Escaping fraction of threads in a rectangular growth window

A crystal grows upward from the floor of a window in a mask, and I want the fraction of its threading dislocations (threads, for short) that reach a given height without meeting a wall. The floor is the rectangle 0 < x < w, 0 < y < l in the plane z = 0, with z pointing upward. I call the walls x = 0 and x = w the side walls, and the walls y = 0 and y = l the end walls. My model has four premises.

(i) The walls are vertical, and both the walls and the crystal extend at least to the height h under consideration.

(ii) Each thread is a straight line that starts on the floor and rises. Its elevation θ is measured from the floor plane, with 0 < θ ≤ π/2. Its azimuth φ is measured in that plane from the x axis, the width direction, toward the y axis.

(iii) The starting points are distributed uniformly over the floor, independently of the directions. Their mean number per unit floor area is ρ.

(iv) A thread ends at its first contact with a wall. Threads do not bend, react with one another or arise above the floor.

A thread that has met no wall up to the height h survives to h. When h is the depth of the window, the survivors are the threads that escape. I write [X]₊ for the larger of X and zero.

Problem 1. The path of one thread

Find the position at height z of a thread that starts at (x₀, y₀), and reduce the condition for survival to inequalities at the single height h.

Solution. By (ii) the unit tangent of the thread is (cos θ cos φ, cos θ sin φ, sin θ). A rise z takes a length z/sin θ along the line, so the thread passes through

x(z) = x₀ + a z,  y(z) = y₀ + b z,
a = cot θ cos φ,  b = cot θ sin φ.   (1)

I call a and b the slopes of the thread; they are its horizontal advances per unit rise. They satisfy a² + b² = cot²θ, so the horizontal run up to the height h has the length s = h cot θ.

Survival means that 0 < x(z) < w and 0 < y(z) < l for every z between 0 and h. Since x(z) is linear in z, I can write it as

x(z) = (1 − z/h) x(0) + (z/h) x(h).

This is a weighted mean of the two end values with non-negative weights. If both end values lie between 0 and w, so does every value in between, and the same argument applies to y. The starting point lies inside the window by premise, and by (i) the cross-section is the same at every height. Survival is therefore equivalent to

0 < x₀ + a h < w  and  0 < y₀ + b h < l.   (2)

Problem 2. A trench without end walls

Let all threads have the same direction, and let the window be unbounded along y. Find the surviving fraction.

Solution. The first condition of (2) is now the whole condition. The starting coordinate of a survivor must lie in two intervals at once: the floor, 0 < x₀ < w, and the shifted floor, −a h < x₀ < w − a h.

For a ≥ 0 the thread leans toward the wall x = w or runs parallel to it, and the common part is 0 < x₀ < w − a h. For a < 0 it leans toward the wall x = 0, and the common part is |a| h < x₀ < w. In both cases the length is w − |a| h when this is positive, and the common part is empty otherwise. By (iii) the probability of starting in an interval is its length divided by w, which gives

f_x = [1 − |a| h/w]₊.   (3)

The lost threads are those that start within a distance |a| h of the wall toward which they lean. The depth and the width enter through the aspect ratio h/w. A vertical thread has a = 0, and so has an inclined thread with φ = ±π/2; for both I get f_x = 1 at every height.

Problem 3. The rectangular window

Restore the end walls and find the fraction f of threads of one direction that survive to h.

Solution. The first condition of (2) restricts x₀ and does not contain y₀, while the second restricts y₀ and does not contain x₀. The starting points of the survivors thus fill a rectangle, the overlap of the floor with a copy of itself shifted by (−a h, −b h). Applying the argument of Problem 2 to each coordinate, I find the sides [w − |a| h]₊ and [l − |b| h]₊. By (iii) the surviving fraction is the area of this rectangle divided by w l. With the slopes (1) it reads

f = [1 − h cot θ |cos φ|/w]₊ [1 − h cot θ |sin φ|/l]₊.   (4)

This is the escaping fraction for one direction, valid under premises (i) to (iv). It equals 1 at h = 0 and for θ = π/2, and it tends to (3) as l grows without bound.

For the later steps I define two inverse lengths,

p = |a|/w,  q = |b|/l,  so that  f = [1 − p h]₊ [1 − q h]₊.   (5)

As long as neither bracket has reached zero, the lost fraction is

1 − f = p h + q h − p q h².   (6)

The terms p h and q h are the relative areas of two strips of the floor, one along a side wall and one along an end wall. The strips share a corner of relative area p q h², which their sum counts twice and the last term removes once.

Each factor in (4) has to be set to zero separately when it is negative. For p h = 2 and q h = 3 the plain product (1 − p h)(1 − q h) would be 2, although every thread has met a wall.

Problem 4. The height needed for a given reduction

For threads of one direction with θ < π/2, find the least height at which none survives, and the height at which the surviving fraction has a prescribed value f_t between 0 and 1.

Solution. The product (5) vanishes as soon as one factor does. The cutoff height is therefore

h_c = 1/max(p, q) = tan θ · min(w/|cos φ|, l/|sin φ|),   (7)

where I read a quotient with zero denominator as infinite. Between 0 and h_c both factors are positive, neither increases, and at least one decreases strictly. So f falls from 1 to 0 and takes the value f_t once in this interval.

Setting (1 − p h)(1 − q h) = f_t gives the quadratic equation

p q h² − (p + q) h + (1 − f_t) = 0,

with the discriminant

D = (p + q)² − 4 p q (1 − f_t) = (p − q)² + 4 p q f_t.

For p q > 0 the parabola (1 − p h)(1 − q h) has its zeros at 1/p and 1/q. It takes the value f_t once below the smaller zero and once above the larger, so I need the smaller root, (p + q − √D)/(2 p q). Multiplying numerator and denominator by p + q + √D turns it into

h_t = 2 (1 − f_t) / (p + q + √((p − q)² + 4 p q f_t)).   (8)

For q = 0 this form gives (1 − f_t)/p, which is also the solution of (3). For f_t = 0 its denominator is 2 max(p, q), and it returns (7).

Problem 5. Which wall stops the thread

Divide the lost fraction at a height h ≤ h_c between the side walls and the end walls, by counting the threads as they arrive at each wall.

Solution. I first count the threads that meet a side wall between the heights z and z + dz. They start at a distance between |a| z and |a|(z + dz) from that wall, in a strip of width |a| dz. They must also have missed the end wall up to z, which confines y₀ to an interval of length l − |b| z. Dividing the resulting area by w l gives the fraction p (1 − q z) dz. With the roles of x and y exchanged, the end wall takes the fraction q (1 − p z) dz.

The two rates add up to the rate of loss obtained by differentiating (5):

−df/dz = p (1 − q z) + q (1 − p z).

Integrating each rate from 0 to h, I obtain the fractions stopped by the two kinds of wall,

L_side = p h − p q h²/2,  L_end = q h − p q h²/2.   (9)

Their sum is (6), so that f + L_side + L_end = 1. The count at the walls thus reproduces the overlap area of Problem 3. It also shows that the threads from the shared corner are divided equally between the two walls.

Problem 6. Several directions at once

Find the surviving fraction F of a population with several directions. Give (a) a lower bound when no elevation is smaller than θ₀, (b) the result for four equally populated azimuths a quarter turn apart, and (c) the result for a uniform distribution of azimuths. In (b) and (c) take a single elevation and s ≤ min(w, l).

Solution. By (iii) the threads of each direction have uniformly distributed starting points, and by (iv) they do not affect the others. If the direction numbered j carries the share g_j of the starting points and has the surviving fraction f_j given by (4), then

F = Σ g_j f_j,  with Σ g_j = 1.   (10)

For a continuous distribution of directions the sum becomes an integral.

(a) For any direction, f ≥ 1 − p h − q h. When both brackets of (5) are positive this follows from (6), because p q h² ≥ 0. Otherwise the right side is zero or negative while f = 0. The Cauchy–Schwarz inequality gives

|cos φ|/w + |sin φ|/l ≤ √(1/w² + 1/l²),

and cot θ ≤ cot θ₀ for θ ≥ θ₀. The resulting bound is the same for every direction, so it survives the average (10):

F ≥ 1 − h cot θ₀ √(1/w² + 1/l²).   (11)

(b) The condition s ≤ min(w, l) keeps both factors of (4) non-negative for every azimuth, and I can multiply out:

f = 1 − s |cos φ|/w − s |sin φ|/l + s² |sin φ cos φ|/(w l).   (12)

A half turn leaves (12) unchanged, and a quarter turn exchanges |cos φ| and |sin φ|. I put c = |cos φ| + |sin φ|, so that |sin φ cos φ| = (c² − 1)/2. The mean over the four azimuths is then

F₄ = 1 − (s c/2)(1/w + 1/l) + s² (c² − 1)/(2 w l).   (13)

The quantity c runs from 1, when the horizontal runs are parallel to the walls, to √2, when they make the angle π/4 with them. The derivative is

dF₄/dc = (s/(w l)) (s c − (w + l)/2).

If √2 s < (w + l)/2, this is negative over the whole range of c. Under that condition the window lets the fewest threads through when its walls make the angle π/4 with the runs, and the most when they are parallel to the runs.

(c) By symmetry I can average (12) over 0 ≤ φ ≤ π/2. The integrals of cos φ and of sin φ over this interval are both 1, and that of sin φ cos φ is 1/2. Dividing by π/2 gives the means 2/π, 2/π and 1/π, so

F_u = 1 − (2 s/π)(1/w + 1/l) + s²/(π w l).   (14)

Both factors of (4) depend on the same azimuth, and I have to multiply them before averaging. The product of their separate means would have 4/π² in place of 1/π in the last term.

Problem 7. Directions in a cubic crystal

Let the floor be the (0 0 1) plane of a cubic crystal, with x along [1 1 0] and y along [−1 1 0]. Find the surviving fraction for two assumed sets of line directions, each with four equally populated members:

set A: [1 0 1], [0 1 1], [−1 0 1], [0 −1 1];
set B: [1 1 2], [−1 −1 2], [−1 1 2], [1 −1 2].

Solution. In the cubic axes the unit vectors along x, y and z are (1, 1, 0)/√2, (−1, 1, 0)/√2 and (0, 0, 1). I project a direction [u v m] with m > 0 on them and divide the horizontal components by the vertical one:

a = (u + v)/(√2 m),  b = (v − u)/(√2 m).   (15)

For set A, in the order listed, the pairs (a, b) are (1, −1)/√2, (1, 1)/√2, (−1, 1)/√2 and (−1, −1)/√2. Each has cot θ = 1, an elevation of 45.0°, and a run that makes the angle π/4 with the walls. All four have the same |a| and the same |b|, so (4) and (10) give

F_A = [1 − h/(√2 w)]₊ [1 − h/(√2 l)]₊.   (16)

For set B the pairs are (1, 0)/√2, (−1, 0)/√2, (0, 1)/√2 and (0, −1)/√2. Each has cot θ = 1/√2, an elevation of 54.7°. The first two run across the width and never meet an end wall. The last two run along the length and never meet a side wall. Hence

F_B = ½ [1 − h/(√2 w)]₊ + ½ [1 − h/(√2 l)]₊.   (17)

For w ≤ l the product (16) vanishes at h = √2 w, whereas the sum (17) stays positive up to h = √2 l. The shorter side of the window sets the depth that removes set A, and the longer side sets the depth that removes set B.

Problem 8. Where the survivors emerge, and how often there are none

(a) For set A, find the density of survivors per unit horizontal area at the height h. Write d = h/√2 and take 2 d ≤ min(w, l). (b) For any set of directions, find the probability that no thread survives in a given window. For this part add the premise that the number of starting points has a Poisson distribution and that the threads take their positions and directions independently of one another.

Solution. (a) I trace each direction backward. A thread of slopes (a, b) can arrive at the point (x, y) when (x − a h, y − b h) lies on the floor. A shift preserves areas, so each of the four directions contributes the density ρ/4 where this condition holds and nothing elsewhere.

Within the distance d of a side wall, the two directions that lean away from that wall are missing, since they would have had to start outside the floor. The same holds along each end wall. In a corner square of side d, a single direction leans toward both walls and remains. The density is therefore ρ in the central rectangle of sides w − 2 d and l − 2 d, ρ/2 in the four edge strips, and ρ/4 in the four corner squares.

Adding the three contributions gives the mean number of survivors,

ρ [(w − 2 d)(l − 2 d) + d (l − 2 d) + d (w − 2 d) + d²] = ρ (w − d)(l − d),

which is ρ w l F_A, in agreement with (16). The whole reduction takes place within the distance d of the walls, and the central rectangle keeps the density of the floor.

(b) The mean number of starting points is N = ρ w l, and the probability of k of them is exp(−N) Nᵏ/k!. Each thread is stopped with the probability 1 − F, so all k are stopped with the probability (1 − F)ᵏ. Summing over k from 0 to infinity with the exponential series, I get

P₀ = exp(−N) Σ (N (1 − F))ᵏ/k! = exp(−N F).   (18)

The exponent N F is the mean number of survivors per window.

Problem 9. Germanium in a shallow trench

Germanium fills a trench of width w = 1000 nm and depth h = 400 nm on a silicon floor. Model it by premises (i) to (iv) and the orientation of Problem 7. Assume a trench length l = 5000 nm, a starting density ρ = 10⁸ cm⁻², and threads in set A. Find the escaping fraction, the shares of the walls, the distribution of the survivors and the probability that none escapes. Then find how the fraction depends on the assumed directions.

Solution. The length, the density and the line directions are assumed parameters, so the numbers that follow belong to this model of the trench.

The aspect ratio is h/w = 0.40. On its way to the top, each thread of set A moves by d = h/√2 = 283 nm across the trench and by the same distance along it. The two factors of (4) are

1 − d/w = 0.717,  1 − d/l = 0.943.

Both are positive, and their product is the escaping fraction,

F_A = 0.677.

The first factor is the result (3) for a trench without end walls, and it does not depend on the assumed length. By (9) the side walls stop the fraction 0.275 of all threads and the end walls the fraction 0.0486, together 0.323.

The mean density at the top is ρ F_A = 6.77 × 10⁷ cm⁻². Since 2 d is smaller than both w and l, the distribution of Problem 8 applies. A central rectangle 434 nm wide and 4434 nm long, which is the fraction 0.385 of the opening, still has the full starting density.

The trench contains on average N = 5 starting points, and on average N F_A = 3.38 threads escape. With the Poisson premise, (18) gives the probability P₀ = 0.0339 that none escapes.

To vary the directions I use (13), (14) and (17). For the elevation of set A the run is s = 400 nm, and for that of set B it is s = 283 nm. Both satisfy s ≤ min(w, l) and √2 s < (w + l)/2. Turning the trench by π/4 about the z axis changes c from √2 to 1 for set A and from 1 to √2 for set B. The escaping fractions are:

set A, trench along [−1 1 0]: 0.677
set A, trench turned by π/4: 0.760
set B, trench along [−1 1 0]: 0.830
set B, trench turned by π/4: 0.768
elevation of set A, uniform azimuth: 0.705
vertical threads: 1

By Problem 6(b), the first four entries are the extremes over all orientations of the trench for the two sets. The orientation along [−1 1 0] is the best one for set A and the worst one for set B.

The bound (11) frees the conclusion from any particular set. For every population with no elevation below θ₀ = π/4, it gives F ≥ 0.592. More than half of such threads escape from this trench, whatever their azimuths.

Problem 10. What the germanium trench would need

For the model trench of Problem 9, find the depth at which the fraction f_t = 0.1 of set A escapes, and the depth or the width at which none does. Check what these changes do to set B. Finally, find which elevations can be trapped completely at the original dimensions.

Solution. For set A, p = 1/(√2 w) and q = 1/(√2 l). Equation (8) gives h_t = 1243 nm, which is 3.11 times the given depth. By (7), complete trapping takes the depth

h_c = √2 w = 1414 nm,

an aspect ratio of √2. If I keep the depth at 400 nm and narrow the trench, the same aspect ratio requires w ≤ h/√2 = 283 nm.

Either change makes the first term of (17) vanish and leaves the second, which belongs to the threads that run along the trench. In the trench deepened to h_c, the escaping fraction of set B is ½ (1 − w/l) = 0.400. In the narrowed trench it is ½ (1 − h/(√2 l)) = 0.472. To remove set B completely at the assumed length I would need the depth √2 l = 7071 nm.

At the original dimensions, a direction is trapped completely when max(p, q) ≥ 1/h. Since w ≤ l, both p and q are at most cot θ/w, and p reaches this value at φ = 0. Complete trapping therefore requires tan θ ≤ h/w, that is, an elevation of at most 21.8°. Both assumed sets rise more steeply than this. The model trench, 1000 nm wide and 400 nm deep, lets the fraction 0.677 of set A and the fraction 0.830 of set B escape.

How much does a deeper trench gain against each set? I plot the escaping fractions (16) and (17) against the depth h, holding w = 1000 nm and the assumed l = 5000 nm fixed. Set A is gone at h = √2 w, where the curve of set B only bends, at the value 0.400; its remaining threads run along the trench, and the end walls remove the last of them only at h = √2 l.

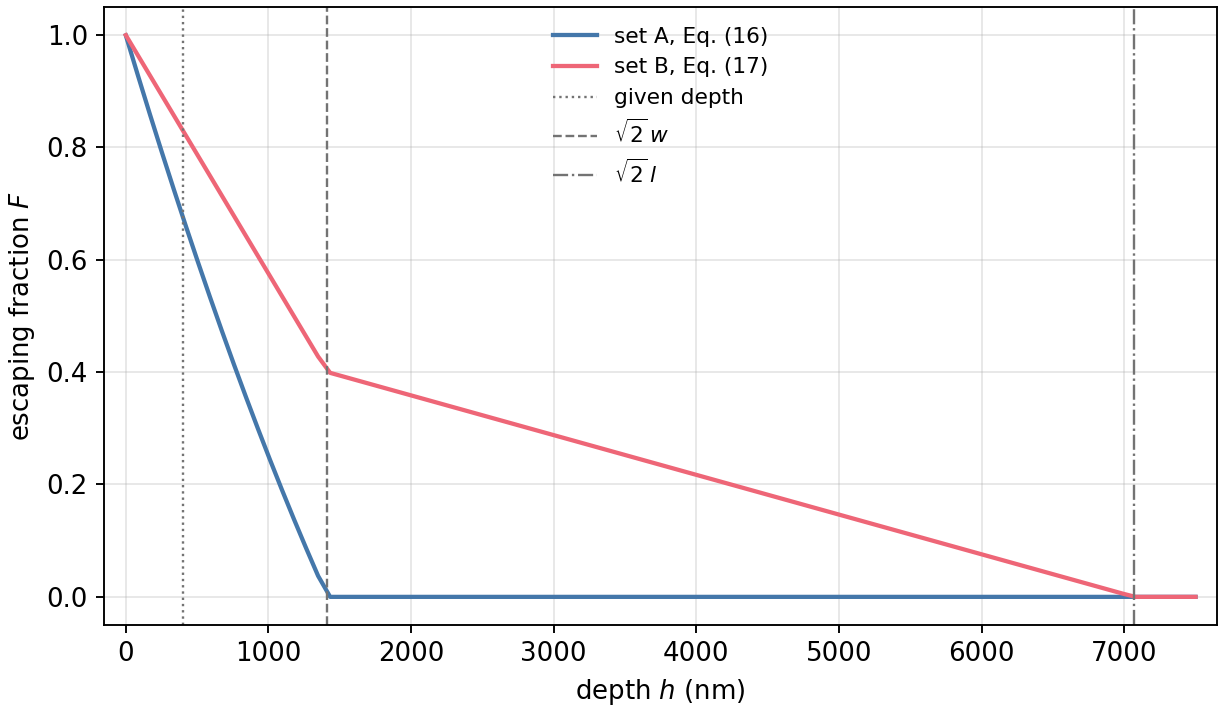

